Free-volume cell theory and the close-packing limit

Conventions

We treat N identical classical hard particles of diameter σ and mass m in d dimensions: rods (d = 1), disks (d = 2) or spheres (d = 3). The pair energy is infinite when two centres are closer than σ and zero otherwise. The volume is V (a length L for rods), the number density is ρ = N/V and the temperature is T. With Boltzmann's constant k and Planck's constant h, the thermal wavelength is Λ = h/√(2πmkT). Each configuration has Boltzmann factor 1 or 0, so the canonical partition function is

Q = Ω/(N! Λ^(dN)),   (1)

where Ω is the dN-dimensional volume of the configurations without overlap.

The free energy per particle is f = −(kT/N) ln Q. In the thermodynamic limit, N → ∞ at fixed ρ, it gives the entropy per particle s = −∂f/∂T at fixed ρ, the pressure P = ρ² ∂f/∂ρ at fixed T, and the chemical potential μ = f + P/ρ. The compressibility factor is Z = P/(ρkT).

The reference lattice is a Bravais lattice with one particle per site and nearest-neighbour distance a. It is compressed uniformly, so ρa^d is constant. At a = σ neighbours touch, and the density is the close-packing density ρ_cp of that lattice. The reduced density is therefore

x = ρ/ρ_cp = (σ/a)^d.   (2)

We write δ = a − σ > 0 for the gap between neighbours on their sites, and ε = 1 − x for the distance from close packing.

Problem 1. From the free volume to the pressure

Cell theory rests on two premises.

A. Each particle is attached to a lattice site of its own.

B. For a given assignment of particles to sites, the configuration volume is a product of one-particle factors. Each factor is the free volume v_f, the volume that one centre can reach from its site while all other particles are pinned on theirs.

Find f, s and Z in terms of v_f(a).

Solution. There are N! assignments of particles to sites, and each contributes v_f^N. Thus Ω = N! v_f^N, the factorial cancels in (1), and Q = (v_f/Λ^d)^N. The free volume is geometric and does not depend on T, while Λ is proportional to T^(−1/2). Hence

f = −kT ln(v_f/Λ^d),   s = k[ln(v_f/Λ^d) + d/2].   (3)

The definition of the pressure gives Z = −ρ ∂(ln v_f)/∂ρ. By (2), a is proportional to ρ^(−1/d), so ρ ∂a/∂ρ = −a/d and

Z = (a/d) ∂(ln v_f)/∂a.   (4)

A constant factor in v_f shifts the entropy in (3) and drops out of the pressure in (4).

Problem 2. The equation of state and its pole

(a) Take v_f = Cδ^d with a constant C and find Z(x).
(b) Expand Z near close packing.
(c) Find what changes if v_f = Cδ^d g(δ), where g is smooth and g(0) = 1.

Solution. (a) Here ∂(ln v_f)/∂a = d/δ, so (4) gives Z = a/δ = 1/(1 − σ/a). With (2),

Z = 1/[1 − (ρ/ρ_cp)^(1/d)].   (5)

(b) Put x = 1 − ε and use the binomial series:

1 − (1 − ε)^(1/d) = (ε/d)[1 + (d − 1)ε/(2d) + O(ε²)].

Taking the reciprocal gives

Z = d/ε − (d − 1)/2 + O(ε).   (6)

The leading term is d/(1 − ρ/ρ_cp). Its coefficient is the number of dimensions and contains neither C nor any other property of the lattice. For d = 1, equation (5) is Z = 1/ε at every density.

(c) The factor g adds ln g to ln v_f, so

Z = a/δ + (a/d) g′(δ)/g(δ).   (7)

As δ → 0 the second term tends to the finite value σg′(0)/d. Such a factor changes the constant term in (6) and leaves the pole as it is.

Problem 3. The constant C

Find the free volume to leading order in δ/σ for the chain, the triangular lattice and the face-centred cubic (fcc) lattice. Use the fact that the Wigner–Seitz cell of each, the region closer to a given site than to any other, is bounded by the planes that bisect the nearest-neighbour bonds.

Solution. Put the site at the origin, and let uᵢ be the unit vectors towards its nearest neighbours. A centre at r avoids neighbour i if |r − a uᵢ| ≥ σ. Split r into the component ξ = r·uᵢ and a perpendicular part of length t. On the side of the neighbour that faces the origin, the condition reads

ξ ≤ a − √(σ² − t²) = δ + t²/(2σ) + O(t⁴/σ³).   (8)

For δ ≪ σ the cage formed by the neighbours has a size of order δ. The term t²/(2σ) is then smaller than δ by a factor of order δ/σ. Dropping it replaces each curved wall by a plane:

r·uᵢ ≤ δ for all i.

The Wigner–Seitz cell is described by r·uᵢ ≤ a/2 and has volume 1/ρ. The flat-walled cage is the same figure scaled by 2δ/a. Since ρa^d = ρ_cp σ^d, its volume is

v₀ = (2δ/a)^d/ρ = Cδ^d,   C = 2^d/(ρ_cp σ^d).   (9)

The chain has one site per length a. The triangular lattice has one site per area √3 a²/2. The fcc lattice has four sites in a cube of edge √2 a, so ρ = 4/(√2 a)³ = √2/a³. Equation (9) then gives:

Chain: ρ_cp σ = 1 and v₀ = 2(a − σ).
Triangular: ρ_cp σ² = 2/√3 and v₀ = 2√3 (a − σ)².
Face-centred cubic: ρ_cp σ³ = √2 and v₀ = 4√2 (a − σ)³.

At fcc close packing the spheres fill the fraction πρ_cp σ³/6 = 0.7405 of space.

The fcc volume also follows from the shape of the cage. The 12 vectors uᵢ are (±1, ±1, 0)/√2 and their permutations, and the planes enclose a rhombic dodecahedron. The face with normal (1, 1, 0)/√2 has its centre at (1, 1, 0)δ/√2. Its corners are (√2 δ, 0, 0), (0, √2 δ, 0) and (1, 1, ±1)δ/√2, so its half-diagonals are δ and δ/√2 and its area is √2 δ². Twelve pyramids of height δ on such faces have the volume 12 × (1/3) × √2 δ² × δ = 4√2 δ³.

A rod has no perpendicular direction, so t = 0 and v_f = v₀ = 2δ at every density. For disks and spheres, (8) puts each curved wall on or outside its plane, so v_f ≥ v₀.

Problem 4. The curved walls of the fcc cage

Keep the spherical walls. Find the densities at which the cage is closed, the first correction to v₀, and its effect on Z.

Solution. Each neighbour excludes the moving centre from a sphere of radius σ. A ray from the origin at angle θ to uᵢ meets that sphere at the distance R that solves R² − 2aR cos θ + a² = σ². The smaller root is

R = a cos θ − √(σ² − a² sin²θ).

Its derivative, ∂R/∂θ = aR sin θ/√(σ² − a² sin²θ), is positive for θ > 0. A ray is therefore stopped by the neighbour whose direction is closest to its own, and the rays stopped by neighbour i are those that pass through face i of the dodecahedron.

In axes along uᵢ and the two diagonals of that face, its points are δ(1, y, z) with |y| + √2 |z| ≤ 1. Write τ² = y² + z² = tan²θ. The largest angle is θ = π/4, at the ends of the long diagonal. Every ray enters an exclusion sphere if a sin(π/4) < σ. The cage is thus closed for

a < √2 σ, that is, x > 2^(−3/2) = 0.354.

Sites beyond the nearest neighbours lie at least √2 a from the origin. Their distance from any point of the cage is at least √2 a − R(π/4) = a/√2 + √(σ² − a²/2). The square of this sum is at least σ², so those sites do not cut into the cage.

The element dy dz subtends the solid angle cos³θ dy dz, and a narrow cone of length R has a volume of R³/3 times its solid angle. Summing over the 12 faces, with ξ = R cos θ, gives

v_f = 4 ∬ ξ³ dy dz over the rhombus |y| + √2 |z| ≤ 1.   (10)

Inserting cos²θ = 1/(1 + τ²) into R cos θ and rationalising gives

ξ = (a² − σ²)/[a + √(σ² − (a² − σ²)τ²)] = δ[1 + τ²δ/(2σ) + O(δ²/σ²)].   (11)

The rhombus has area √2. The means of y² and z² over it are 1/6 and 1/12, so the mean of τ² is 1/4. Cubing (11) and integrating yields

v_f = 4√2 δ³ [1 + 3δ/(8σ) + O(δ²/σ²)].   (12)

This has the form of Problem 2(c) with g′(0) = 3/(8σ), so (7) adds 1/8 to Z at close packing. Since δ/σ is of order ε, combining this with (6) gives

Z = 3/ε − 7/8 + O(ε).   (13)

The table compares three forms of Z. "Curved" is (4) applied to the integral (10), evaluated numerically, and "flat" is (5).

x | v_f/v₀ | Z, curved | Z, flat | 3/ε − 7/8
0.7 | 1.051 | 9.08 | 8.92 | 9.12
0.9 | 1.014 | 29.11 | 28.98 | 29.12
0.99 | 1.001 | 299.12 | 299.00 | 299.12

For spheres, then, v_f = 4√2 (a − σ)³ and equation (5) rest on premises A and B together with δ ≪ σ. The pole 3/ε is the same with flat and with curved walls.

Problem 5. A bound that does not need premise B

Show that the product in premise B counts overlapping configurations. Then construct smaller cells that count none, and derive a bound on the true entropy. Take as the container the union of the N Wigner–Seitz cells, with hard walls.

Solution. Let two neighbours each move towards the other by a distance between δ/2 and δ. Each stays inside the cage computed with the other pinned, yet their separation is less than a − δ = σ. The product therefore includes forbidden configurations. It also omits allowed ones, such as those in which a group of neighbours moves together beyond the limits of their cages.

Now require each particle to lie wholly inside its own Wigner–Seitz cell. Its centre must satisfy r·uᵢ + σ/2 ≤ a/2, that is, r·uᵢ ≤ δ/2. This region is the flat-walled cage scaled by 1/2, and its volume is v₀/2^d.

Particles confined to different cells cannot overlap, and the N! assignments occupy disjoint parts of configuration space. Hence Ω ≥ N! (v₀/2^d)^N. Because Ω does not depend on T, equation (1) gives the true entropy as s = (k/N) ln Q + dk/2, and so

s ≥ k[ln(v₀/Λ^d) + d/2] − dk ln 2.   (14)

The cell entropy computed with v₀ can thus exceed the true entropy by at most dk ln 2. For rods the smaller cell has length δ, which corresponds to C = 1.

Problem 6. The Tonks gas

The Tonks gas consists of N hard rods on a line. Place them between hard walls a distance L = Na apart, so that a = 1/ρ is the length per rod. Evaluate (1) without premises A and B.

Solution. The N! orderings of the rods contribute equally to Ω. Take the ordering X₁ < X₂ < … < X_N of the centres, measured from the left wall. The constraints are X₁ ≥ σ/2, Xⱼ₊₁ − Xⱼ ≥ σ and X_N ≤ L − σ/2. Remove the length occupied by the rods through the shift

Yⱼ = Xⱼ − (j − 1/2)σ,

which has unit Jacobian. The constraints become

0 ≤ Y₁ ≤ Y₂ ≤ … ≤ Y_N ≤ L − Nσ.

This region is one of N! congruent parts of a cube of edge L − Nσ, so its volume is (L − Nσ)^N/N!. Multiplying by the number of orderings gives Ω = (L − Nσ)^N and

Q = (L − Nσ)^N/(N! Λ^N).   (15)

The pressure, which in one dimension is a force, is P = kT ∂(ln Q)/∂L = NkT/(L − Nσ) = kT/δ. For the free energy, write L − Nσ = Nδ. Stirling's formula gives N/(N!)^(1/N) → e, the base of the natural logarithm. In the thermodynamic limit,

Z = 1/(1 − ρσ),   f = −kT ln(eδ/Λ).   (16)

No approximation entered (15), so these are the exact results for classical rods. Comparison with (3) shows that the exact effective free length per rod is e(a − σ).

Problem 7. Testing the cell theory on rods

Compare the pressure, entropy and chemical potential of the cell theory with those of the Tonks gas.

Solution. With d = 1 and ρ_cp = 1/σ, equation (5) is Z = 1/(1 − ρσ). This equals (16) at every density, including the pole at close packing.

The smaller cell of Problem 5, the pinned-neighbour cell and the exact solution all have f = −kT ln(Cδ/Λ), with C = 1, 2 and e respectively. By Problem 1 they share one pressure, so agreement in Z is no test of C. The entropy does test it. From (3),

s_exact − s_cell = k ln(e/2) = k(1 − ln 2) = 0.307 k.   (17)

The deficit does not depend on density, so it persists as δ → 0. The smaller cell falls short by k ln e = k, in agreement with the bound (14).

For the chemical potential, introduce the reduced pressure p = Pσ/(kT) = σ/δ. Then P/ρ = kT a/δ = kT(p + 1), and

μ/(kT) = ln[pΛ/(Cσ)] + p + 1.   (18)

For C = e this is μ = kT ln(pΛ/σ) + Pσ. At equal density the cell values of both f and μ lie above the exact ones by kT(1 − ln 2).

Problem 8. Recovering the missing entropy

Generalise premise B for rods. Divide the chain into groups of n consecutive rods, and let each group contribute the configuration volume that it has while all other rods are pinned. Find the effective free length per rod and follow it as n grows.

Solution. The two pinned rods that enclose a group have centres (n + 1)a apart. They act as hard walls with a clear distance (n + 1)a − σ. Subtracting the length nσ of the moving rods leaves (n + 1)δ. By the argument of Problem 6, the ordered group has the configuration volume [(n + 1)δ]^n/n!. Its nth root is the free length per rod, Cₙδ, with

Cₙ = (n + 1)/(n!)^(1/n).   (19)

The case n = 1 returns the cell value C₁ = 2. To follow the growth with n, use the telescoping product

(n + 1)^n/n! = ∏ (1 + 1/j)^j, with j running from 1 to n.

Thus Cₙ is the geometric mean of the first n terms of the sequence (1 + 1/j)^j. That sequence rises from 2 to e, so Cₙ also rises from 2 to e. The remaining entropy deficit per rod is Δsₙ = k(1 − ln Cₙ). Stirling's series, ln n! = n ln n − n + (1/2) ln(2πn) + O(1/n), gives

Δsₙ/k = [(1/2) ln(2πn) − 1]/n + O(1/n²).   (20)

The values below follow from (19).

n | Cₙ | Δsₙ/k
1 | 2 | 0.307
2 | 2.121 | 0.248
10 | 2.429 | 0.113
100 | 2.658 | 0.0223
1000 | 2.709 | 0.00337

The rods keep their order for every n, and the pressure is kT/δ for every n. The entropy k(1 − ln 2) is therefore recovered by letting neighbours move jointly, with no exchange of places.

The deficit Δsₙ that follows from (19) is compared in the figure with its Stirling form (20), with n drawn as a continuous variable; neither depends on the density. The deficit starts at the cell value 0.307 k for n = 1 and falls steadily towards zero, but only as (ln n)/(2n) at large n, so groups of 10 rods still miss 37 % of the entropy that the cell theory omits. The Stirling form fails for the smallest groups, lies 5 % too low at n = 10 and merges with the full result beyond.

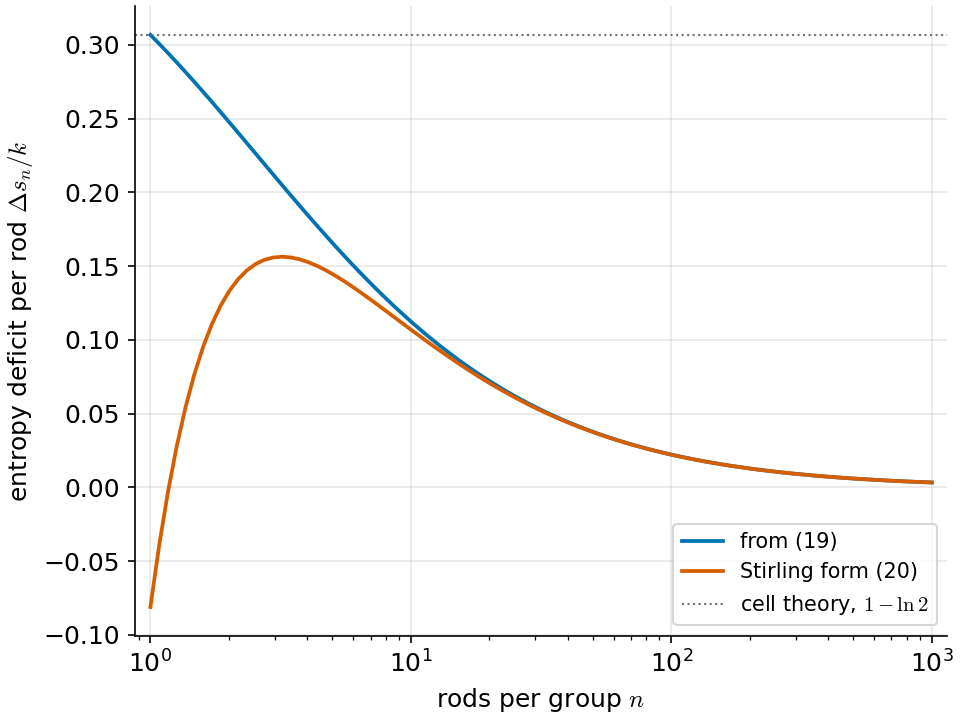

Problem 9. A Tonks gas at fixed density and at fixed chemical potential

Take model rods with an assumed length σ = 0.5 nm and an assumed mass of 50 amu, at T = 300 K and a filling ρσ = 0.8.

(a) Find the pressure, free length and entropy in the cell theory and in the exact solution.
(b) Let the line exchange rods with a reservoir whose chemical potential produces this filling in the exact solution. Find the pressure and filling that the cell theory predicts for the same reservoir.

Solution. (a) The length per rod is a = 0.625 nm, the gap is δ = 0.125 nm, and Λ = 0.0143 nm. Both treatments give Z = a/δ = 5 and P = kT/δ = 207 meV/nm.

The cell free length is 2δ = 0.250 nm, and the exact one is eδ = 0.340 nm. Equation (3) turns these into s_cell = 3.364 k and s_exact = 3.671 k. Their difference is the deficit (17), and the cell theory overestimates μ by kT(1 − ln 2) = 7.93 meV.

(b) The exact reduced pressure is p = σ/δ = 4. Let p_c be the cell value at the same μ. Equating (18) for C = 2 and pressure p_c with (18) for C = e and pressure p eliminates Λ:

p_c + ln p_c = p + ln p − (1 − ln 2).   (21)

Exponentiating gives p_c exp(p_c) = 2p exp(p − 1). Hence p_c = W(2p exp(p − 1)), where W is the principal branch of the Lambert function, defined by W exp(W) = its argument. The result is p_c = 3.76, or a pressure of 194 meV/nm, which is 6.1 % below the exact value. Inverting p_c = σ/δ gives the filling p_c/(1 + p_c) = 0.790, against the exact 0.8.

The function p + ln p increases with p, so (21) implies p_c < p for every reservoir. Rearranged, it reads p − p_c = (1 − ln 2) − ln(p/p_c), and therefore

0 < (p − p_c)/p < (1 − ln 2)/p = (1 − ln 2)(1 − ρσ)/(ρσ),

where ρσ is the exact filling. For the present rods the upper bound is 7.7 %. At fixed density the cell theory gives the exact pressure of the Tonks gas. At fixed chemical potential its relative error in the pressure vanishes as ρσ → 1, while its entropy at equal density stays k(1 − ln 2) per rod below the exact value.